\section*{Area and edge scaling of capacitor mismatch}

\textbf{Student.} The claim is that for square capacitors of area $A$, dielectric fluctuations give a relative mismatch proportional to $A^{-1/2}$ and edge roughness gives $A^{-3/4}$. I object to the second exponent. If I move one edge of a square of side $L$ by $\sigma$, the area changes by the fraction $\sigma/L$, and that is $A^{-1/2}$ again.

\textbf{Lecturer.} You moved the edge in one piece. A rough edge moves in many independent pieces, which partly cancel, and we can count them in a model where each random variable takes two values.

First the definitions. The top plate sets the area, and the dielectric and the bottom plate extend beyond it. Each patch acts as a parallel-plate capacitor with capacitance per area $c=\varepsilon_0\varepsilon/t$, where $\varepsilon$ is the relative permittivity and $t$ the thickness; the model has no fringe field. For two independent capacitors of the same design and mean capacitance $C_0$, define the mismatch $M$ by
\begin{equation}
M^2=\frac{\langle (C_1-C_2)^2\rangle}{C_0^2}=\frac{2\,\mathrm{Var}\,C}{C_0^2}.
\label{eq:def}
\end{equation}
Now cut the square into $n\times n$ cells of side $\xi$, so that $L=n\xi$ and $A=n^2\xi^2$. Cell $i$ has
\begin{equation}
\varepsilon_i=\bar\varepsilon\,(1+\rho a_i),\qquad t_i=t_0\,(1-\tau b_i),
\end{equation}
with $0\le\rho<1$ and $0\le\tau<1$. The signs $a_i$ and $b_i$ are independent, and each is $+1$ or $-1$ with equal probability.

\textbf{Student.} The thickness is in the denominator. You will have to expand in $\tau$ before you have even started.

\textbf{Lecturer.} Two values spare us that. Since $b_i^2=1$, we have $1/(1-\tau b_i)=(1+\tau b_i)/(1-\tau^2)$, and therefore
\begin{equation}
c_i=c_0(1+u_i),\qquad c_0=\frac{\varepsilon_0\bar\varepsilon}{t_0(1-\tau^2)},\qquad u_i=\rho a_i+\tau b_i+\rho\tau a_ib_i .
\label{eq:cell}
\end{equation}
The three terms of $u_i$ have zero mean, and so has the product of any two of them. Hence $c_0$ is the mean capacitance per area, and
\begin{equation}
\langle u_i^2\rangle\equiv s^2=\rho^2+\tau^2+\rho^2\tau^2 .
\label{eq:s}
\end{equation}
Thickness and permittivity thus enter the variance through the single number $s$.

For the edge, cut the perimeter into $4n$ segments of length $\xi$. Segment $k$ is displaced outward by $h_k=\sigma e_k$, with $\sigma<\xi/2$. The $e_k=\pm1$ are further equally likely signs, independent of one another and of the cells. Each segment adds or removes a strip of area $\xi\sigma$, and as a premise we count that strip at the mean density $c_0$. The whole model is then
\begin{equation}
C=c_0\xi^2\sum_{i=1}^{n^2}(1+u_i)+c_0\,\xi\sigma\sum_{k=1}^{4n}e_k ,
\label{eq:model}
\end{equation}
with mean $C_0=c_0A$. Dividing by $C_0$ and writing $r=\sigma/\xi$,
\begin{equation}
\frac{C-C_0}{C_0}=\frac{1}{n^2}\sum_{i=1}^{n^2}u_i+\frac{r}{n^2}\sum_{k=1}^{4n}e_k .
\label{eq:rel}
\end{equation}

\textbf{Student.} And now you appeal to the central limit theorem, which a small capacitor need not obey.

\textbf{Lecturer.} We can list the states instead. For $n=1$ there is one cell with two signs and there are four edges with one sign each, so $2^6$ states. The edge sum takes the values $-4,-2,0,2,4$ with weights $1,4,6,4,1$ out of 16. Its mean is zero and its mean square is $(16+16+0+16+16)/16=4$. Its product with $u_1$ averages to zero by independence, so the relative variance is $s^2+4r^2$.

For $n=2$ there are four cells and eight segments. When we square a sum of independent terms of zero mean, the cross terms average to zero, so the sums have variances $4s^2$ and $8$. The prefactor $1/n^2$ enters squared, giving
\begin{equation}
\frac{\mathrm{Var}\,C}{C_0^2}=\frac{4s^2+8r^2}{16}=\frac{s^2}{4}+\frac{4r^2}{8}.
\end{equation}
The area has grown by a factor of 4. The dielectric variance has fallen by 4, but the edge variance has fallen by $8=4^{3/2}$. Take square roots and you have both exponents.

\textbf{Student.} Two sizes do not establish a power law.

\textbf{Lecturer.} The same count works for every $n$. The sums in Eq.~\eqref{eq:rel} have variances $n^2s^2$ and $4n$, so Eq.~\eqref{eq:def} gives
\begin{equation}
M^2=\frac{2s^2}{n^2}+\frac{8r^2}{n^3}=\frac{2s^2\xi^2}{A}+\frac{8\sigma^2\xi}{A^{3/2}} .
\label{eq:main}
\end{equation}
That is $M^2=M_{\rm area}^2+M_{\rm edge}^2$ with
\begin{equation}
M_{\rm area}=\sqrt2\,s\,\xi\,A^{-1/2},\qquad M_{\rm edge}=\sqrt{8\xi}\;\sigma\,A^{-3/4}.
\label{eq:parts}
\end{equation}
No expansion was made between Eq.~\eqref{eq:model} and this result. Your estimate $\sigma/L$ lacks the factor $n^{-1/2}$ that comes from averaging $n$ independent displacements along a side, and $n^{-1/2}$ is proportional to $A^{-1/4}$.

The square shape matters too. A rectangle of perimeter $P$ has $P/\xi$ segments, so $M_{\rm edge}^2=2\sigma^2\xi P/A^2$. The exponent $3/4$ follows when $P$ grows as $A^{1/2}$, that is, when the shape stays fixed.

\textbf{Student.} Your strips do not fit at the corners. If both segments at a corner move inward, you remove their overlap twice. If both move outward, you leave a notch.

\textbf{Lecturer.} Then extend or shorten those two segments until they meet. If their displacements are $h$ and $h'$, this adds the area $hh'$, for any combination of signs. Count it at the density $c_0$ as well. The four corner products have zero mean and variance $\sigma^4$ each. They are uncorrelated with one another and with the terms of Eq.~\eqref{eq:model}, because every mixed product contains an unpaired sign. They therefore add
\begin{equation}
M_{\rm corner}^2=\frac{8\sigma^4}{A^2},\qquad \frac{M_{\rm corner}^2}{M_{\rm edge}^2}=\frac{r^2}{n}.
\label{eq:corner}
\end{equation}
The two terms of Eq.~\eqref{eq:main} keep their coefficients, and the corner variance is at most the fraction $r^2$ of the edge variance. From here on we keep to the strip model, Eq.~\eqref{eq:model}.

\textbf{Student.} Suppose that $r$ is much larger than $s$, so that one segment disturbs the capacitance more than one cell does. How can the dielectric ever win?

\textbf{Lecturer.} By numbers: there are $n^2$ cells against $4n$ segments. Factor Eq.~\eqref{eq:main} as
\begin{equation}
M^2=\frac{2s^2}{n^2}\left(1+\frac{n_*}{n}\right),\qquad n_*=\frac{4r^2}{s^2},\qquad L_*=n_*\xi=\frac{4\sigma^2}{s^2\xi},
\label{eq:cross}
\end{equation}
for $s>0$. The edges supply the share
\begin{equation}
f=\frac{M_{\rm edge}^2}{M^2}=\frac{L_*}{L+L_*}
\label{eq:share}
\end{equation}
of the variance. They dominate for $L<L_*$, and the area term dominates for $L>L_*$. At $L=L_*$ the two parts are equal, and since it is the variances that add, the total is $\sqrt2$ times either part. Treating $A$ as continuous and differentiating Eq.~\eqref{eq:main} gives the slope on logarithmic axes,
\begin{equation}
-\frac{d\ln M}{d\ln A}=\frac12+\frac f4 ,
\label{eq:slope}
\end{equation}
which runs from $3/4$ for $L\ll L_*$ through $5/8$ at the crossover to $1/2$ for $L\gg L_*$.

\textbf{Student.} But $n$ cannot be less than 1. If $n_*$ is below 1, none of your devices is dominated by its edges.

\textbf{Lecturer.} Correct. The statement that edges dominate small devices carries the condition $n_*>1$, which is $2\sigma/\xi>s$. Let us check it for an Al$_2$O$_3$ capacitor with an edge roughness of $\sigma$ = 10 nm, meaning the root-mean-square displacement of a single edge, and a correlation length of $\xi$ = 100 nm, meaning the segment length.

For $\bar\varepsilon$ take the compiled static dielectric constant of corundum along its $c$ axis, 11.614 (Stokey 2021), with that axis normal to the plates. The rest are assumed parameters of the model: a thickness $t_0$ = 10 nm, fluctuations $\tau$ = 0.02 and $\rho$ = 0.01, and dielectric cells of the same size $\xi$ as the edge segments. The numbers that follow thus belong to this model capacitor.

Equations~\eqref{eq:cell} and \eqref{eq:s} give $c_0$ = 10.3 fF/$\mu$m$^2$ and $s$ = 2.24\,\%. With $r$ = 0.10 we get $n_*$ = 80.0, so the condition holds. The crossover lies at $L_*$ = 8.00 $\mu$m, where $C_0$ = 658 fF and $M$ = 0.0559\,\%. The corner ratio of Eq.~\eqref{eq:corner} is 1.0\,\% at $n=1$ and falls as $1/n$. Equations~\eqref{eq:parts} and \eqref{eq:share} give this table.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$n$ & $L$ ($\mu$m) & $M_{\rm area}$ (\%) & $M_{\rm edge}$ (\%) & $M$ (\%) & $f$ \\
\hline
1 & 0.1 & 3.16 & 28.3 & 28.5 & 0.988 \\
5 & 0.5 & 0.632 & 2.53 & 2.61 & 0.941 \\
20 & 2.0 & 0.158 & 0.316 & 0.354 & 0.800 \\
80 & 8.0 & 0.0395 & 0.0395 & 0.0559 & 0.500 \\
320 & 32.0 & 0.00988 & 0.00494 & 0.0110 & 0.200 \\
\hline
\end{tabular}
\end{center}

From the second row on, each step multiplies the side by 4, divides the area term by 4 and divides the edge term by 8. The value of $\bar\varepsilon$ sets $C_0$ but cancels from $M$.

Over what range of areas does each exponent hold? The plot shows $M$ and its two parts from Eq.~\eqref{eq:parts} on logarithmic axes, with $A$ treated as continuous and with $\sigma$ = 10 nm, $\xi$ = 100 nm and $s$ = 2.24\,\% held fixed. The total follows the edge line of slope $-3/4$ for small plates and the area line of slope $-1/2$ for large ones, and it bends from one to the other over several decades of area around their crossing at $A=L_*^2$ = 64.0 $\mu$m$^2$.

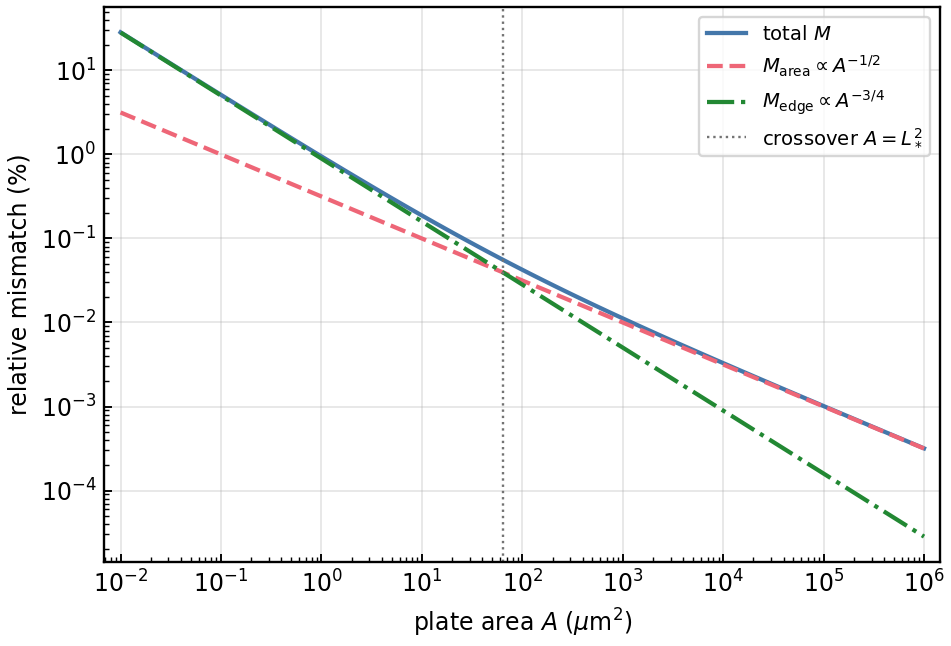

\textbf{Student.} Would dropping the edge term change the size I choose?

\textbf{Lecturer.} Ask for $M\le$ 0.1\,\%. The area term alone would let you stop at $n$ = 32, but there Eq.~\eqref{eq:main} gives 0.185\,\%. The smallest $n$ that meets the target with both terms is 51, which takes 2.5 times the area.

\textbf{Student.} I still distrust the checkerboard. The exponents might come from your two-valued variables and their abrupt steps.

\textbf{Lecturer.} Then replace the sums by integrals. Let $u(x,y)$ be a stationary random field of zero mean with covariance $R_u(x,y)$ and $R_u(0,0)=s^2$. Let each side have a stationary displacement of zero mean with covariance $R_h(x)$ and $R_h(0)=\sigma^2$. Keep the four sides independent of one another and of $u$. In a double integral along a side, the pairs of points with separation $x$ have the weight $L-|x|$, so
\begin{equation}
\begin{split}
M^2={}&\frac{2}{L^4}\int_{-L}^{L}\!\int_{-L}^{L}(L-|x|)(L-|y|)\,R_u(x,y)\,dx\,dy\\
&+\frac{8}{L^4}\int_{-L}^{L}(L-|x|)\,R_h(x)\,dx .
\end{split}
\label{eq:general}
\end{equation}
By short-range variations we mean that both covariances are absolutely integrable and have positive integrals. These define a correlation area and a correlation length,
\begin{equation}
A_c=\frac{1}{s^2}\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}R_u\,dx\,dy,\qquad \xi_e=\frac{1}{\sigma^2}\int_{-\infty}^{\infty}R_h\,dx .
\end{equation}
Take a factor $L$ out of each weight. What remains, $1-|x|/L$, is bounded by 1 and tends to 1 as $L$ grows. By dominated convergence the two contributions have the large-$L$ forms
\begin{equation}
M_{\rm area}^2\simeq\frac{2s^2A_c}{A},\qquad M_{\rm edge}^2\simeq\frac{8\sigma^2\xi_e}{A^{3/2}} .
\label{eq:asym}
\end{equation}
This is the general statement, and the shape of the probability distribution has not entered it. In the checkerboard a point is fully correlated with its own cell or segment and uncorrelated with the rest, so $A_c=\xi^2$ and $\xi_e=\xi$. With those values Eq.~\eqref{eq:asym} becomes Eq.~\eqref{eq:main}. The small model obeys at every $n$ the law that the general one approaches at large $L$.

\textbf{Student.} How quickly is it approached? And does ``correlation length'' mean the same thing for a covariance that decays gradually?

\textbf{Lecturer.} Take $R_h=\sigma^2e^{-2|x|/\xi}$ and $R_u=s^2e^{-2(|x|+|y|)/\xi}$, which again have $\xi_e=\xi$ and $A_c=\xi^2$. The decay length here is $\xi/2$. If the quoted 100 nm were the decay length of the edge covariance, then $\xi_e$ would double, and at fixed $A_c$ so would the edge variance in Eq.~\eqref{eq:asym} and the crossover side.

With $n=L/\xi$ now any positive number, the integral we need is
\begin{equation}
\int_{-L}^{L}(L-|x|)\,e^{-2|x|/\xi}\,dx=\xi L\,g(n),\qquad g(n)=1-\frac{1-e^{-2n}}{2n},
\end{equation}
and Eq.~\eqref{eq:general} becomes
\begin{equation}
M^2=\frac{2s^2}{n^2}\,g(n)^2+\frac{8r^2}{n^3}\,g(n).
\label{eq:exp}
\end{equation}
For our parameters, the ratio of this $M$ to the checkerboard value is 0.751 at $n$ = 1, 0.985 at $n$ = 20 and 0.995 at $n$ = 80. The two terms are equal when $n\,g(n)=n_*$, that is, when $n=n_*+(1-e^{-2n})/2$. The crossover therefore moves up by at most half a cell, to 8.05 $\mu$m.

\textbf{Student.} Wait. At large $n$ we have $g^2=1-1/n+O(n^{-2})$, so the dielectric itself produces a term $-2s^2/n^3$. That has the same power as the edge term.

\textbf{Lecturer.} It does, and its magnitude is the fraction $1/n_*$ of the edge term, here 1.25\,\%. Each expression in Eq.~\eqref{eq:asym} is the leading form of its own contribution. To attribute the whole $A^{-3/2}$ coefficient of $M^2$ to the edges, you need $n_*\gg1$.

\textbf{Student.} And where is my rigid edge in all this?

\textbf{Lecturer.} At the other end of Eq.~\eqref{eq:exp}. For $L\ll\xi$ we have $g\simeq n$, so
\begin{equation}
M^2\simeq 2s^2+\frac{8\sigma^2}{L^2}.
\end{equation}
Each side now moves as a whole and gives your $A^{-1/2}$, while the dielectric is uniform across each plate and its contribution no longer depends on the area. The exponents $1/2$ for the dielectric and $3/4$ for the edges belong to the opposite case, a square that spans many correlation lengths.